Dear colleague,

With its feed unchanged, a model bed that takes hydrogen chloride out of hydrogen can have a bounded temperature rise when fresh and a rise that grows as $\sqrt t$ when partly spent. Here is the case as a worked problem, with the readings that it predicts for your thermometers.

## Problem

Hydrogen carrying a mole fraction $y$ = 0.01 of HCl enters a packed bed at $T_0$ = 300 K and $p$ = 100 kPa. The superficial velocity, which is the inlet volume flow divided by the whole cross-section of the bed, is $u$ = 0.1 m/s. The gas is treated as ideal. The following parameters are assumed, so all numerical results belong to this model bed.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Molar heat capacity of the gas | $c_p=7R/2$ | 29.1 J/(mol K) |
| HCl capacity of the fresh bed, per bed volume | $q_0$ | 1000 mol/m³ |
| Heat released per mole of HCl taken up | $\lvert\Delta H\rvert$ | 100 kJ/mol |
| Heat capacity per bed volume | $C_b$ | 1000 kJ/(m³ K) |
| Effective axial thermal conductivity | $\lambda$ | 0.5 W/(m K) |

Here $R$ is the gas constant. The gas flows towards positive $x$. The packing at $x<0$ is fully spent. At $x>0$, earlier service has used a fraction $f$ of the capacity evenly, leaving $q_b=(1-f)q_0$. The whole bed is at $T_0$ when the HCl feed starts at $t=0$. The run lasts $t_{\rm run}$ = 3600 s, and the permitted temperature rise is $\Delta T_{\rm lim}$ = 150 K.

Use these premises:

1. The bed is one-dimensional and its wall is adiabatic. It is long in the sense that the packing extends without limit in both directions, and the rise $\theta=T-T_0$ vanishes far away.
2. Gas and solid share one temperature at each $x$. The parameters $c_p$, $C_b$, $\lambda$ and $\Delta H$ are constants, the same in spent and unspent packing.
3. Uptake is instantaneous and irreversible, so the HCl is consumed in a plane, the reaction front, at $x=X(t)$. Hydrogen is an inert carrier.
4. The total molar flux of gas is constant. The gas stored in the pores, and the change of flow caused by uptake of the dilute HCl, are left out of the balances.

The questions are:

**(a)** At what spent fraction do the reaction front and a thermal disturbance move at the same speed?

**(b)** For that resonant bed, how does the peak temperature grow, and when does it reach the permitted rise?

**(c)** What are the shape and width of the hot spot?

**(d)** Which spent fractions exceed the permitted rise during the run?

**(e)** What does doubling the gas flow with extra hydrogen do, and what limit on the feed protects the bed whatever its remaining capacity?

## Solution

### (a) The two speeds

At the inlet, the HCl concentration and the heat capacity per gas volume are

$c_0=yp/(RT_0)$ = 0.401 mol/m³,

$C_g=c_p\,p/(RT_0)$ = 1.17 kJ/(m³ K).

The product $uc_0$ is the molar flux of HCl arriving at the front, and $uC_g$ is the total molar flux times $c_p$. By premise 4 both products keep their inlet values where the gas is heated and expands.

In a time $dt$ the front receives $uc_0\,dt$ moles per unit area, which exhaust a layer of thickness $dX$ holding $q_b\,dX$. The reaction front therefore moves at

$$v_r=\frac{dX}{dt}=\frac{uc_0}{q_b}. \tag{1}$$

It releases heat per unit area at the rate $Q=q_bv_r|\Delta H|=uc_0|\Delta H|$, which is independent of the remaining capacity:

$Q$ = (0.1 m/s)(0.401 mol/m³)(100 kJ/mol) = 4.01 kW/m².

The energy balance of a thin slice contains storage, transport by the gas, conduction and this plane source:

$$C_b\frac{\partial\theta}{\partial t}+uC_g\frac{\partial\theta}{\partial x}=\lambda\frac{\partial^2\theta}{\partial x^2}+Q\,\delta(x-X).$$

Division by $C_b$ gives

$$\frac{\partial\theta}{\partial t}+v_t\frac{\partial\theta}{\partial x}=\alpha\frac{\partial^2\theta}{\partial x^2}+S\,\delta(x-X). \tag{2}$$

The speed of a thermal disturbance, the axial thermal diffusivity and the source strength are

$v_t=uC_g/C_b$ = 0.117 mm/s,

$\alpha=\lambda/C_b$ = 0.500 mm²/s,

$S=Q/C_b$ = 4.01 K mm/s.

Resonance means $v_r=v_t$. By (1) its condition is

$$\frac{c_0}{q_b}=\frac{C_g}{C_b},\qquad\text{that is,}\qquad q_b=q^*\equiv\frac{C_b\,y}{c_p}. \tag{3}$$

The velocity, pressure and inlet temperature have cancelled from $q^*$. With the data,

$q^*$ = (1000 kJ/(m³ K))(0.01)/(29.1 J/(mol K)) = 344 mol/m³.

The bed is resonant at the spent fraction $f^*=1-q^*/q_0$ = **0.656**.

As a temperature scale, take the rise that the gas would have if it carried off all the heat as fast as it is released:

$\Delta T_{\rm ad}=Q/(uC_g)=y|\Delta H|/c_p$ = 34.4 K.

In these terms $S=v_t\,\Delta T_{\rm ad}$.

### (b) Growth of the peak

Equation (2) is linear, so you can add the contributions of the heat released at all earlier times. Without flow, a unit plane pulse of age $\tau$ has spread into the normalised Gaussian

$$g(x,\tau)=\frac{1}{\sqrt{4\pi\alpha\tau}}\exp\left(-\frac{x^2}{4\alpha\tau}\right).$$

The pulse of age $\tau$ was released at $X(t-\tau)$, and the flow has since moved its centre by $v_t\tau$. Hence

$$\theta(x,t)=S\int_0^t g\bigl(x-X(t-\tau)-v_t\tau,\ \tau\bigr)\,d\tau. \tag{4}$$

For even capacity $X=v_rt$. Introduce the distance from the front, $\xi=x-v_rt$, and the speed mismatch, $w=v_r-v_t$. As a function of $\xi$ and $t$ the rise is

$$\theta(\xi,t)=S\int_0^t\frac{d\tau}{\sqrt{4\pi\alpha\tau}}\exp\left[-\frac{(\xi+w\tau)^2}{4\alpha\tau}\right]. \tag{5}$$

On either side of the front, $\theta$ obeys a source-free advection–diffusion equation with zero initial and distant values. By the maximum principle, its largest value up to time $t$ lies on $\xi=0$. The integrand of (5) is positive and independent of $t$, so $\theta(0,t)$ increases with time. The peak at time $t$ is therefore $\Delta T_{\rm peak}=\theta(0,t)$, for any $w$.

At resonance $w=0$, and every pulse remains centred on the front. At $\xi=0$ the exponential equals 1, and $\int_0^t\tau^{-1/2}d\tau=2\sqrt t$ gives

$$\boxed{\Delta T_{\rm peak}=\frac{uc_0|\Delta H|}{C_b}\sqrt{\frac{t}{\pi\alpha}}} \tag{6}$$

This grows without bound, so under premises 1–4 the resonant bed has no steady peak. At the end of the run,

$\Delta T_{\rm peak}$ = (4.01 K mm/s) × √[3600 s/(π × 0.500 mm²/s)] = (4.01 K mm/s)(47.9 s/mm) = **192 K**.

That is 5.59 times $\Delta T_{\rm ad}$ and exceeds the permitted rise. Solving (6) for the time gives

$t_{\rm lim}=\pi\alpha\,(\Delta T_{\rm lim}/S)^2$ = π(0.500 mm²/s)(37.4 s/mm)² = **2199 s**,

when the front has reached $x=v_tt_{\rm lim}$ = 257 mm.

The resonant front passes a thermometer fixed at $x>0$ at the time $t=x/v_t$. Inserting this time and $S=v_t\Delta T_{\rm ad}$ in (6) gives the reading at passage:

$$\Delta T_{\rm peak}=\Delta T_{\rm ad}\sqrt{\frac{uC_g\,x}{\pi\lambda}}.$$

If you plot the squares of these readings against position, the model gives a straight line through the origin with slope $\Delta T_{\rm ad}^2\,uC_g/(\pi\lambda)$ = 87.7 K²/mm.

### (c) Shape and width

Set $w=0$ in (5) and substitute $\sigma=|\xi|/(2\sqrt{\alpha\tau})$. With $s=|\xi|/(2\sqrt{\alpha t})$,

$$\theta=\frac{S|\xi|}{2\alpha\sqrt\pi}\int_s^\infty\frac{e^{-\sigma^2}}{\sigma^2}\,d\sigma.$$

Integration by parts turns the integral into $e^{-s^2}/s-\sqrt\pi\,\operatorname{erfc}s$, where $\operatorname{erfc}=1-\operatorname{erf}$ is the complementary error function. Thus

$$\theta=\Delta T_{\rm peak}\,\Phi(s),\qquad \Phi(s)=e^{-s^2}-\sqrt\pi\,s\,\operatorname{erfc}s. \tag{7}$$

Since $\Phi'(s)=-\sqrt\pi\,\operatorname{erfc}s$, the profile falls symmetrically from a cusp at the front. The slope on each side of the cusp has the constant magnitude $S/(2\alpha)=Q/(2\lambda)$ = 4.01 K/mm, so conduction carries half of the released heat in each direction.

The root of $\Phi(s)=1/2$ is $s_{1/2}$ = 0.350, and the full width at half maximum is $4s_{1/2}\sqrt{\alpha t}$.

| Time (s) | Front position (mm) | Peak rise (K) | Full width (mm) |
|---|---|---|---|
| 900 | 105 | 96.0 | 29.7 |
| 1800 | 210 | 136 | 42.0 |
| 3600 | 420 | 192 | 59.4 |

The integral $\int_0^\infty\Phi\,ds=\sqrt\pi/4$ gives the heat stored per unit area:

$$C_b\int_{-\infty}^{\infty}\theta\,d\xi=C_b\,\Delta T_{\rm peak}\sqrt{\pi\alpha t}=Qt.$$

This equals all the heat released. The stored heat grows as $t$ and the width as $\sqrt t$, which leaves a factor $\sqrt t$ for the height.

### (d) Beds away from resonance

For $w\ne0$, put $\xi=0$ in (5) and substitute $\tau=tr^2$:

$$\Delta T_{\rm peak}=S\sqrt{\frac{t}{\pi\alpha}}\int_0^1e^{-z^2r^2}dr=\frac{S}{|w|}\operatorname{erf}z,\qquad z=|w|\sqrt{\frac{t}{4\alpha}}. \tag{8}$$

As $z\to0$ this returns to (6). As $t\to\infty$ at fixed $w\neq0$, the error function tends to 1 from below. Using $v_r/v_t=q^*/q_b$, the peak approaches the steady value

$$\Delta T_\infty=\frac{S}{|w|}=\frac{\Delta T_{\rm ad}}{|1-q^*/q_b|}. \tag{9}$$

Equations (8) and (9), with (6) for the resonant row, give:

| Spent fraction $f$ | $q_b$ (mol/m³) | $v_r/v_t$ | Peak rise at $t_{\rm run}$ (K) | $\Delta T_\infty$ (K) |
|---|---|---|---|---|
| 0 | 1000 | 0.344 | 52.4 | 52.4 |
| 0.5 | 500 | 0.687 | 107 | 110 |
| 0.6 | 400 | 0.859 | 165 | 244 |
| 0.656 | 344 | 1 | 192 | none |
| 0.7 | 300 | 1.15 | 163 | 236 |
| 0.8 | 200 | 1.72 | 47.8 | 47.8 |

For $f<f^*$ the gas carries the heat ahead of the front, and for $f>f^*$ the front leaves the heat behind. The fresh bed stays below the permitted rise at all times, so a run on it that respects the limit does not establish that a partly spent bed will do so.

The peak rise has a maximum at $f^*$ = 0.656 that becomes higher and narrower with time, while beds far from resonance have almost reached their steady values after 900 s. The curves show (8) against the spent fraction at $t$ = 900, 1800 and 3600 s, with the feed fixed at $y$ = 0.01 and $u$ = 0.1 m/s. Only the last of them crosses the permitted rise of 150 K, and only in a narrow band around $f^*$.

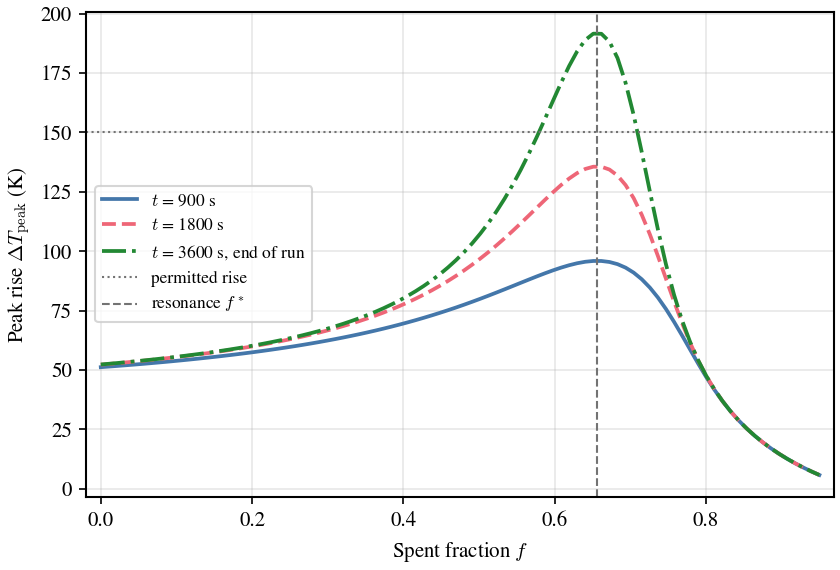

The integral over $r$ in (8) equals $\sqrt\pi\,\operatorname{erf}z/(2z)$ and decreases monotonically with $z$. The permitted rise is exceeded during the run when this factor, taken at $t_{\rm run}$, is greater than (150 K)/(192 K) = 0.782. Solving for $z$ gives $z<z_c$ = 0.908, or

$|w|<2z_c\sqrt{\alpha/t_{\rm run}}$ = 0.0214 mm/s.

Division by $v_t$ turns this into $|q^*/q_b-1|$ < 0.184. The limit is therefore exceeded for remaining capacities between 290 and 421 mol/m³, which correspond to **spent fractions between 0.579 and 0.710**.

### (e) Dilution and a limit on the feed

Suppose you add hydrogen from the start of the run so that $u$ doubles, keeping the HCl flux $uc_0$, the inlet temperature, the pressure and the assumed $\lambda$ unchanged. Then $c_0$ halves, $S$ and $v_r$ are unchanged, and $v_t$ doubles.

The bed with $f=f^*$ now has a mismatch $|w|$ equal to the original $v_t$. By (9) its peak stays below 34.4 K, the original $\Delta T_{\rm ad}$.

By (3), however, halving $y$ moves the resonant capacity to 172 mol/m³, a spent fraction of 0.828. Without the extra hydrogen that bed has $v_r=2v_t$ and a peak below 34.4 K. With it, the bed follows (6) with the same $S$ and $\alpha$ and reaches 192 K at the end of the run. Dilution thus cools one partly spent bed and heats another.

A bound that holds for every bed follows from (4). Let the remaining capacity be any positive function of position. Equation (1) then holds with the local $q_b$, and $Q=uc_0|\Delta H|$ is the same as before. Since $g(x,\tau)\le(4\pi\alpha\tau)^{-1/2}$ for all $x$, any path $X(t)$ gives

$$\theta(x,t)\le S\sqrt{\frac{t}{\pi\alpha}}.$$

The resonant law (6) is therefore an upper bound for every distribution of remaining capacity and every hydrogen flow, at given $S$ and $\alpha$. With the original feed, you keep the model bed within the permitted rise by stopping at 2199 s. To complete the whole run within it, whatever the remaining capacity, the HCl flux has to satisfy

$uc_0\le\dfrac{C_b\,\Delta T_{\rm lim}}{|\Delta H|}\sqrt{\dfrac{\pi\alpha}{t_{\rm run}}}$ = **0.0313 mol/(m² s)**.

At the original velocity this is an HCl mole fraction of at most 0.00782, in place of 0.01.

With best regards